# Breit–Rabi levels for $S=1/2$ and any nuclear spin $I$

The Hamiltonian of one unpaired electron, coupled isotropically to one nucleus in a static magnetic field, splits into blocks of size one and two. Each energy level therefore follows from a linear or a quadratic equation, whatever the ratio of Zeeman to hyperfine energy. We derive the levels and their states, locate the fields at which they are stationary, and obtain the positions of the electron paramagnetic resonance (EPR) lines.

## 1. Premises and conventions

1. **Spins.** The electron has spin $S=1/2$ and the nucleus has an integer or half-integer spin $I\ge 1/2$. Spin operators are dimensionless, with angular momentum counted in units of $\hbar$. The product states $|m_S,m_I\rangle$ form a basis of dimension $2(2I+1)$. We write $\uparrow$ and $\downarrow$ for $m_S=+1/2$ and $-1/2$.
2. **Field.** The field is static and uniform, points along $z$ and has magnitude $B\ge 0$.
3. **Moments.** The Bohr magneton $\mu_B$ and the nuclear magneton $\mu_N$ are positive. The electron moment is $-g\mu_B\mathbf S$ with $g>0$. The nuclear moment is $+g_N\mu_N\mathbf I$, where $g_N$ may have either sign and $|g_N|\mu_N<g\mu_B$.
4. **Coupling.** The hyperfine energy is $a\,\mathbf S\cdot\mathbf I$, where $a$ is a nonzero energy. The parameters $g$, $g_N$ and $a$ are scalars independent of $B$. There is no quadrupole term and no further spin.
5. **Phases.** For either spin, the ladder operators $J_\pm=J_x\pm iJ_y$ act as $J_\pm|j,m_j\rangle=\sqrt{j(j+1)-m_j(m_j\pm1)}\,|j,m_j\pm1\rangle$.

A moment $\boldsymbol\mu$ has energy $-\boldsymbol\mu\cdot\mathbf B$, so these premises give

$$H=g\mu_B B\,S_z-g_N\mu_N B\,I_z+a\,\mathbf S\cdot\mathbf I. \tag{1}$$

We use the abbreviations

$$k=I+\tfrac12,\quad W=ak,\quad \mu_\Sigma=g\mu_B+g_N\mu_N,\quad x=\frac{\mu_\Sigma B}{W},\quad \eta=\frac{g_N\mu_N}{\mu_\Sigma}. \tag{2}$$

Premise 3 makes $\mu_\Sigma>0$ and $\eta<1/2$. The reduced field $x$ thus has the sign of $a$. In these variables the two Zeeman energies are

$$g\mu_B B=(1-\eta)Wx,\qquad g_N\mu_N B=\eta Wx. \tag{3}$$

## 2. The conserved projection

Written with ladder operators, the scalar product is

$$\mathbf S\cdot\mathbf I=S_zI_z+\tfrac12\left(S_+I_-+S_-I_+\right). \tag{4}$$

Let $\mathbf F=\mathbf S+\mathbf I$ be the total spin. From $[S_z,S_\pm]=\pm S_\pm$ and $[I_z,I_\pm]=\pm I_\pm$ we get $[F_z,S_+I_-]=S_+I_--S_+I_-=0$, and likewise for $S_-I_+$. Each of these terms raises one projection by a unit and lowers the other by a unit. The remaining terms of $H$ are diagonal in the product basis. Hence $[H,F_z]=0$, and $H$ has no matrix elements between states with different values of $m=m_S+m_I$.

Substituting $I_z=F_z-S_z$ in (1) and using (3) gives

$$H=Wx\,S_z-\eta Wx\,F_z+a\,\mathbf S\cdot\mathbf I. \tag{5}$$

At fixed $m$ the middle term is a constant. The field then changes the states through the first term, whose coefficient is $Wx=\mu_\Sigma B$. This is why $x$ contains the sum of $g\mu_B$ and $g_N\mu_N$.

The projection $m$ runs from $-k$ to $k$ in unit steps, and there are two cases:

- For $m=+k$ and $m=-k$ there is one product state each, $|\uparrow,I\rangle$ and $|\downarrow,-I\rangle$. These are called the **stretched states**.
- For each of the $2I$ values with $|m|<k$ there are two product states, $|\uparrow,m-\tfrac12\rangle$ and $|\downarrow,m+\tfrac12\rangle$.

The count is $2+4I=2(2I+1)$, so every basis state is included.

## 3. Zero field

At $B=0$ the Hamiltonian is $a\,\mathbf S\cdot\mathbf I=\tfrac a2(\mathbf F^2-\mathbf I^2-\mathbf S^2)$. By the addition rule for angular momenta, $F$ is $I+\tfrac12$ or $I-\tfrac12$. Inserting the eigenvalues $F(F+1)$, $I(I+1)$ and $3/4$ gives

$$E_{F=I+1/2}=\frac{aI}{2}=-\frac a4+\frac W2,\qquad E_{F=I-1/2}=-\frac{a(I+1)}{2}=-\frac a4-\frac W2. \tag{6}$$

The difference of these energies is $W$, which is therefore the signed zero-field splitting. For $a>0$ the multiplet with $F=I+\tfrac12$ lies higher.

## 4. The stretched states

In $|\uparrow,I\rangle$ neither spin can be raised, and in $|\downarrow,-I\rangle$ neither can be lowered. Both $S_+I_-$ and $S_-I_+$ contain one raising and one lowering operator, so both give zero on these states. The stretched states are thus eigenstates at every field. The diagonal terms of (1) give their energies:

$$E(m=\pm k)=\frac{aI}{2}\pm\left(\tfrac12 g\mu_B-I g_N\mu_N\right)B. \tag{7}$$

These two levels are linear in $B$. Since $|m|=I+\tfrac12$ cannot occur for $F=I-\tfrac12$, both belong to $F=I+\tfrac12$.

## 5. The two-state blocks

Fix $m$ with $|m|<k$. Take $|\uparrow,m-\tfrac12\rangle$ as the first basis state and $|\downarrow,m+\tfrac12\rangle$ as the second. Equations (4) and (5) give the diagonal elements

$$H_{11}=\frac{Wx}{2}-\eta Wxm+\frac a2\left(m-\tfrac12\right),\qquad H_{22}=-\frac{Wx}{2}-\eta Wxm-\frac a2\left(m+\tfrac12\right).$$

The term $\tfrac a2S_+I_-$ takes the second state into the first. By premise 5 the electron contributes a factor 1, and

$$H_{12}=H_{21}=\frac a2\sqrt{I(I+1)-\left(m+\tfrac12\right)\left(m-\tfrac12\right)}=\frac a2\sqrt{k^2-m^2},$$

where we used $I(I+1)+\tfrac14=k^2$.

The mean of the diagonal elements is $-a/4-\eta Wxm$, and half their difference is $(Wx+am)/2$. Define $u=m/k=2m/(2I+1)$, so that $|u|<1$ and $am=Wu$. The block is then a multiple of the unit matrix plus a traceless part:

$$H_m=\left(-\frac a4-\eta Wxm\right)\mathbb 1+\frac W2M,\qquad M=\begin{pmatrix}x+u&\sqrt{1-u^2}\\ \sqrt{1-u^2}&-(x+u)\end{pmatrix}. \tag{8}$$

Because $M$ is traceless, its characteristic equation for an eigenvalue $r$ is $r^2+\det M=0$. The eigenvalues are $\pm R_m$, with

$$R_m=\sqrt{(x+u)^2+1-u^2}=\sqrt{1+2ux+x^2}. \tag{9}$$

## 6. The Breit–Rabi formula

Insert the eigenvalues $\pm R_m$ in (8), and use $a/4=W/[2(2I+1)]$ and $\eta Wx=g_N\mu_NB$. The result is

$$\boxed{E\left(F=I\pm\tfrac12,\,m\right)=-\frac{W}{2(2I+1)}-g_N\mu_NBm\pm\frac W2\sqrt{1+\frac{4mx}{2I+1}+x^2}} \tag{10}$$

with $W=a(I+\tfrac12)$ and $x=(g\mu_B+g_N\mu_N)B/W$. No expansion was made, so (10) holds at every field under premises 1–5.

**The label $F$.** At $x=0$ the root equals 1 and (10) reduces to (6). The upper sign belongs to $F=I+\tfrac12$ for either sign of $a$, because $W$ carries that sign. By (9), $R_m\ge\sqrt{1-u^2}>0$, so the two levels of a block do not cross. Each can be followed continuously back to zero field. At $B>0$, the symbol $F$ names the zero-field multiplet from which the level comes.

**The stretched states.** With (3) and (6), equation (7) becomes

$$E(m=\pm k)=-\frac{W}{2(2I+1)}-g_N\mu_NBm+\frac W2(1\pm x). \tag{11}$$

For $m=\pm k$ the radicand in (10) is $(1\pm x)^2$. Formula (10) therefore covers the stretched states if we take the plus sign in front of the root and **read the root as the signed quantity $1\pm x$**. For $a>0$, $m=-k$ and $x>1$, the positive root $|1-x|$ would put the level too high by $W(x-1)$.

**The sum of the levels.** Each term of (1) contains a traceless spin operator as a factor, so the levels must add up to zero. In (10) and (11), the $2(2I+1)$ constant terms add up to $-W$. The terms proportional to $m$ cancel between $m$ and $-m$, and the roots cancel within each block. The last terms of the two stretched levels add up to $+W$. The total is zero, as required.

## 7. Eigenstates and slopes

Define a mixing angle $\theta_m$ between $0$ and $\pi$ by

$$\cos\theta_m=\frac{x+u}{R_m},\qquad \sin\theta_m=\frac{\sqrt{1-u^2}}{R_m}. \tag{12}$$

The rows of $M/R_m$ are then $(\cos\theta_m,\ \sin\theta_m)$ and $(\sin\theta_m,\ -\cos\theta_m)$. By the subtraction formulas for sine and cosine, this matrix leaves the vector $(\cos\frac{\theta_m}2,\ \sin\frac{\theta_m}2)$ unchanged and reverses the vector orthogonal to it. The normalized states for the two signs in (10) are

$$\begin{aligned}|+,m\rangle&=\cos\tfrac{\theta_m}2\,|\uparrow,m-\tfrac12\rangle+\sin\tfrac{\theta_m}2\,|\downarrow,m+\tfrac12\rangle,\\ |-,m\rangle&=-\sin\tfrac{\theta_m}2\,|\uparrow,m-\tfrac12\rangle+\cos\tfrac{\theta_m}2\,|\downarrow,m+\tfrac12\rangle.\end{aligned} \tag{13}$$

In these states $\langle S_z\rangle=\pm\tfrac12\cos\theta_m$. To find the slope of a level, differentiate (10), using $dR_m/dx=\cos\theta_m$ and $dx/dB=\mu_\Sigma/W$:

$$\frac{dE_\pm}{dB}=\pm\frac{\mu_\Sigma}{2}\cos\theta_m-g_N\mu_Nm. \tag{14}$$

This equals $\mu_\Sigma\langle S_z\rangle-g_N\mu_Nm$, the expectation value of $\partial H/\partial B$, in agreement with the Hellmann–Feynman theorem.

## 8. Field-insensitive points

We call a level or a transition field-insensitive where its first derivative with respect to $B$ vanishes.

**The transition within a block.** In the difference of the two levels with the same $m$, the first two terms of (10) cancel. The gap is $D_m=|W|R_m$. By (9) it is smallest at $x=-u$, that is, at

$$x^*=-\frac{2m}{2I+1},\qquad B^*=-\frac{am}{\mu_\Sigma}. \tag{15}$$

The minimum gap is $D^*=|a|\sqrt{k^2-m^2}$. Since $W(x+u)=\mu_\Sigma(B-B^*)$, we can write

$$D_m=\sqrt{D^{*2}+\mu_\Sigma^2(B-B^*)^2}=D^*+\frac{\mu_\Sigma^2(B-B^*)^2}{2D^*}+\dots \tag{16}$$

The expansion applies for $\mu_\Sigma|B-B^*|\ll D^*$. A small field error thus changes this transition frequency in second order.

The field $B^*$ is positive when $am<0$. That requires a block with $m\ne0$, and hence $I\ge1$. For $I=1/2$ the single block has $m=0$ and its minimum gap lies at zero field. At $x^*$ we have $\theta_m=\pi/2$, so the two product states are mixed with equal weights. The element $\langle+,m|S_z|-,m\rangle=-\tfrac12\sin\theta_m$, through which an oscillating field along $z$ drives the transition, has its largest magnitude there.

**A single level.** By (14), the slope of a level vanishes where $\cos\theta_m=\pm2\eta m$. This has a solution if $|2\eta m|<1$. Equation (12) gives $x+u=\sqrt{1-u^2}\,\cot\theta_m$, so the solution is

$$x_\pm=-\frac{2m}{2I+1}\pm\frac{2\eta m\sqrt{1-u^2}}{\sqrt{1-4\eta^2m^2}}. \tag{17}$$

It corresponds to a positive field when $x_\pm$ has the sign of $a$. The stationary points of the two levels lie symmetrically on either side of $x^*$. Their displacement is of first order in $\eta$, so they lie near $x^*$ when $|\eta m|\ll1$.

## 9. Weak and strong fields

For $|x|\ll1$, equation (9) gives $R_m=1+ux+O(x^2)$. Then (10) becomes

$$E_\pm=-\frac a4\pm\frac W2+\left(\pm\frac{\mu_\Sigma}{2I+1}-g_N\mu_N\right)Bm+O(Wx^2). \tag{18}$$

To first order, each zero-field multiplet splits into equally spaced levels.

From here on we take $a>0$, so that $x\ge0$. For $x\gg1$, expanding the first form of (9) gives

$$R_m=x+u+\frac{1-u^2}{2x}+O(x^{-2}).$$

In this limit $\theta_m\to0$. By (13), $|+,m\rangle$ tends to the product state with $m_S=+\tfrac12$ and $m_I=m-\tfrac12$, while $|-,m\rangle$ tends to the one with $m_S=-\tfrac12$ and $m_I=m+\tfrac12$. Inserting the expansion in (10) gives

$$E_\pm=-\frac a4-g_N\mu_NBm\pm\left[\frac{\mu_\Sigma B}{2}+\frac{am}{2}+\frac{a^2(k^2-m^2)}{4\mu_\Sigma B}\right]+O(Wx^{-2}).$$

Now put $m=m_I\pm\tfrac12$, for which $k^2-m^2=I(I+1)-m_I^2\mp m_I$. Both signs combine into

$$\begin{aligned}E(m_S,m_I)={}&g\mu_BB\,m_S-g_N\mu_NB\,m_I+a\,m_Sm_I\\&+\frac{a^2}{2\mu_\Sigma B}\left\{m_S\left[I(I+1)-m_I^2\right]-\frac{m_I}{2}\right\}+O(Wx^{-2}).\end{aligned} \tag{19}$$

The braces vanish for the two stretched states, so (19) also agrees with (7).

## 10. The EPR lines

Add a weak field that oscillates at frequency $\nu$ perpendicular to $z$, and treat it in first-order time-dependent perturbation theory. It couples to the transverse spin components, which are linear in $S_\pm$ and $I_\pm$. It therefore connects levels whose values of $m$ differ by one, and resonance occurs when their energy difference is $h\nu$.

From (13), the electron matrix element between the two branches is

$$\langle+,m+1|S_+|-,m\rangle=\cos\tfrac{\theta_{m+1}}2\,\cos\tfrac{\theta_m}2. \tag{20}$$

If the upper state is $|\uparrow,I\rangle$ or the lower state is $|\downarrow,-I\rangle$, the corresponding cosine is replaced by 1. These elements tend to 1 at strong field. Every other nonzero element of $S_+$ contains a factor $\sin(\theta/2)$ and tends to zero.

We call the $2I+1$ transitions of type (20) the EPR lines. Each is labelled by the value of $m_I$ that its two states share in the strong-field limit. The upper level has $m=m_I+\tfrac12$ and the lower one has $m=m_I-\tfrac12$. For $x>1$, equation (10) gives the resonance condition

$$h\nu=\frac W2\left(R_{m_I+1/2}+R_{m_I-1/2}\right)-g_N\mu_NB. \tag{21}$$

Here all roots are positive. This includes the line $m_I=-I$, because for $x>1$ the term $\tfrac W2(1-x)$ of its lower level in (11) equals $-\tfrac W2R_{-k}$.

For $x\gg1$ we take the difference of (19) between $m_S=+\tfrac12$ and $-\tfrac12$:

$$h\nu=g\mu_BB+a\,m_I+\frac{a^2}{2\mu_\Sigma B}\left[I(I+1)-m_I^2\right]+O(Wx^{-2}).$$

Let the frequency be fixed and the field be swept. Define $B_0=h\nu/(g\mu_B)$, the resonance field without hyperfine coupling, and $B_a=a/(g\mu_B)$, the coupling in field units. Divide the last equation by $g\mu_B$ and use $g\mu_B/\mu_\Sigma=1-\eta$. Replacing $B$ by $B_0$ in the second-order term makes a change of third order, so

$$B(m_I)=B_0-B_am_I-(1-\eta)\frac{B_a^2}{2B_0}\left[I(I+1)-m_I^2\right]+O\!\left(\frac{B_a^3}{B_0^2}\right). \tag{22}$$

The first-order pattern is symmetric about $B_0$. The bracket is at least $I$, so the second-order term moves every line to lower field.

## 11. The doublet for $I=1/2$ in closed form

For $I=1/2$ we have $k=1$ and $W=a$. Put $\lambda=1-2\eta$, which is positive by premise 3. Equations (10) and (11) give the four levels $E(F,m)$:

$$E(1,\pm1)=\frac a4\pm\frac a2\lambda x,\qquad E(1,0)=-\frac a4+\frac a2\sqrt{1+x^2},\qquad E(0,0)=-\frac a4-\frac a2\sqrt{1+x^2}. \tag{23}$$

The line $m_I=+\tfrac12$ joins $(0,0)$ to $(1,1)$, and we give it the index L. The line $m_I=-\tfrac12$ joins $(1,-1)$ to $(1,0)$, and we give it the index H. With $y=h\nu/a$, setting each energy difference equal to $h\nu$ gives

$$\lambda x+\sqrt{1+x^2}=c,\qquad c_L=2y-1,\quad c_H=2y+1. \tag{24}$$

The left side equals 1 at $x=0$ and increases without bound. There is thus one positive solution for each $c>1$. We take $h\nu>a$, so that both lines occur. Since $c_L<c_H$, L is the low-field line and H is the high-field line.

Moving $\lambda x$ to the right and squaring gives $(1-\lambda^2)x^2+2\lambda cx-(c^2-1)=0$. The required root is

$$x=\frac{c^2-1}{\lambda c+s},\qquad s=\sqrt{c^2-1+\lambda^2},\qquad B=\frac{ax}{\mu_\Sigma}. \tag{25}$$

For this root $c-\lambda x=(cs+\lambda)/(\lambda c+s)$ is positive, so it also solves the equation before squaring.

**Direction of the shift.** Define $d(x)=\sqrt{1+x^2}-x=1/(\sqrt{1+x^2}+x)$, which is positive and decreasing. Since $(1-\eta)x=B/B_a$, equation (24) reads $2B/B_a+d=c$. Add and subtract this relation for the two lines, and use $yB_a=B_0$. The centre $B_c=(B_L+B_H)/2$ and the splitting $\Delta B=B_H-B_L$ are

$$B_c=B_0-\frac{B_a}{4}\left(d_L+d_H\right),\qquad \Delta B=B_a\left[1+\frac{d_L-d_H}{2}\right], \tag{26}$$

where $d_L=d(x_L)$ and $d_H=d(x_H)$. For every $h\nu>a$, the centre therefore lies below $B_0$ and the splitting exceeds $B_a$.

The cause is the off-diagonal element of the $m=0$ block, which moves each of its two levels by $ad/2$ away from the other. This lowers the lower level of line L and raises the upper level of line H, while the stretched levels stay in place. Both transitions gain energy, so both reach $h\nu$ at a lower field.

**Without the nuclear Zeeman term.** For $\eta=0$ we have $\lambda=1$ and $s=c$, and (25) reduces to $x=(c^2-1)/(2c)$. Then $B_L=B_0[1-1/(2y-1)]$ and $B_H=B_0[1+1/(2y+1)]$, which give

$$B_0-B_c=\frac{B_0}{4y^2-1},\qquad \Delta B=\frac{4yB_0}{4y^2-1}. \tag{27}$$

These relations can be inverted. Write $\delta=B_0-B_c$. Their ratio gives $y=\Delta B/(4\delta)$. Putting this and $B_0=B_c+\delta$ into the first relation gives $2\delta^2+B_c\delta-\Delta B^2/4=0$. With the positive root, the parameters follow from the two line positions:

$$\delta=\frac{\sqrt{B_c^2+2\,\Delta B^2}-B_c}{4},\qquad g=\frac{h\nu}{\mu_B(B_c+\delta)},\qquad a=\frac{4h\nu\,\delta}{\Delta B}. \tag{28}$$

## 12. Numerical illustration: hydrogen atoms at X band

Consider hydrogen atoms from a process plasma, observed at a fixed X-band frequency of 9.5 GHz. We represent them by a model atom that obeys premises 1–5 with $I=1/2$. Its parameters are assumed: a coupling $a/h$ of 1420 MHz, a nuclear factor $g_N$ of 5.6, and a $g$ equal to the free-electron value, 2.00232. The results below belong to this model. With this choice of $g$, the field $B_0$ is the free-electron resonance field.

The definitions give $B_0$ = 338.984 mT, $B_a$ = 50.669 mT, $y$ = 6.690 and $\eta$ = 0.00152. Since $y>1$, both lines occur. Equation (25) places them at $x_L$ = 6.159 and $x_H$ = 7.166. At these two fields the levels (23), expressed as $E/h$ in GHz, are:

| Level $(F,m)$ | At $B_L$ | At $B_H$ |
|---|---|---|
| $(1,1)$ | 4.715 | 5.428 |
| $(1,0)$ | 4.075 | 4.782 |
| $(1,-1)$ | -4.005 | -4.718 |
| $(0,0)$ | -4.785 | -5.492 |

At $B_L$ the highest and lowest levels are separated by the microwave frequency, and at $B_H$ the two middle levels are. The line positions, in mT, are:

| Formula | $B_L$ | $B_H$ | $B_c-B_0$ | $\Delta B$ |
|---|---|---|---|---|
| (22) to first order | 313.649 | 364.318 | 0 | 50.669 |
| (22) to second order | 311.759 | 362.428 | -1.891 | 50.669 |
| (27), with $\eta=0$ | 311.603 | 362.556 | -1.904 | 50.954 |
| (25), full Hamiltonian | 311.606 | 362.559 | -1.901 | 50.953 |

The centre of the doublet lies at 337.082 mT, which is 1.90 mT below the free-electron field. The second-order formula reproduces this shift to within 1 percent. It leaves the splitting at $B_a$, whereas the full result exceeds $B_a$ by 0.28 mT.

If the centre were read as the resonance field of an uncoupled electron, it would give an apparent factor $h\nu/(\mu_BB_c)$ of 2.01361, too large by 0.0113. Applying (28) to the same two line positions gives $g$ = 2.00230 and $a/h$ = 1419.98 MHz. Both agree with the assumed values to better than one part in $10^4$, and the remaining differences come from setting $\eta=0$ in (28). The model atom has the free-electron $g$, so the whole displacement of its doublet centre comes from the hyperfine mixing of the two $m=0$ states.

The two $m=0$ levels start flat and bend apart as the field grows, whereas the stretched levels $(1,\pm1)$ are straight throughout. The figure shows the four levels (23) of the model atom as $E/h$ against $B$, for $a/h$ = 1420 MHz, $g_N$ = 5.6 and the free-electron $g$. The vertical lines mark $B_L$, where the highest and lowest levels are 9.5 GHz apart, and $B_H$, where the two middle levels are.

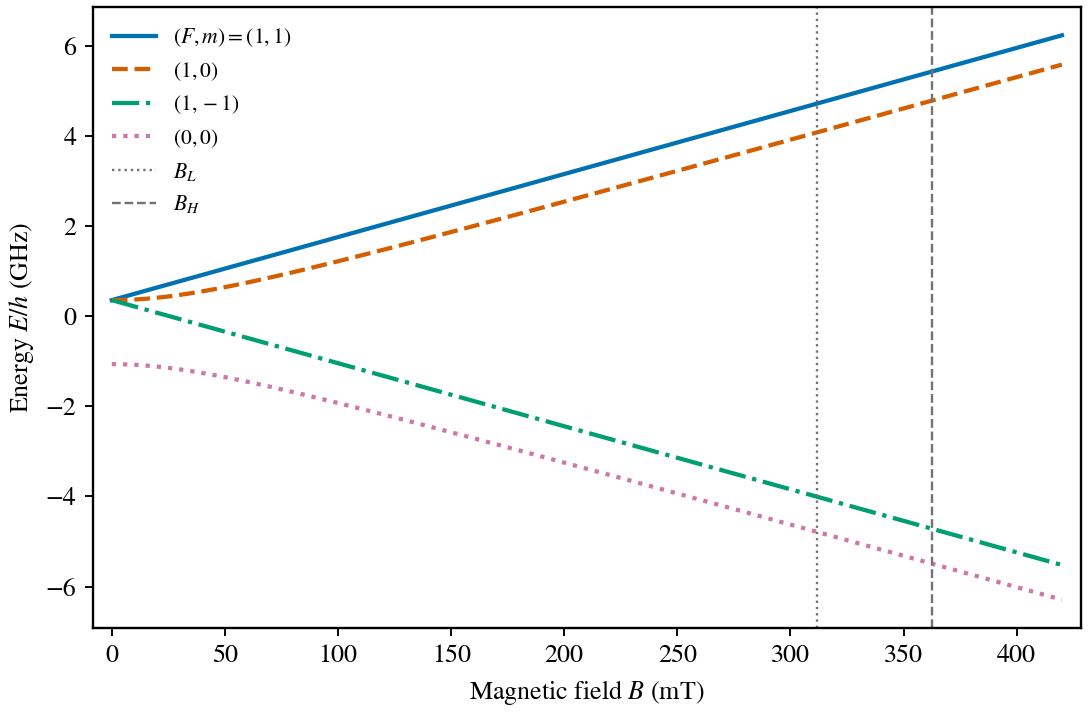

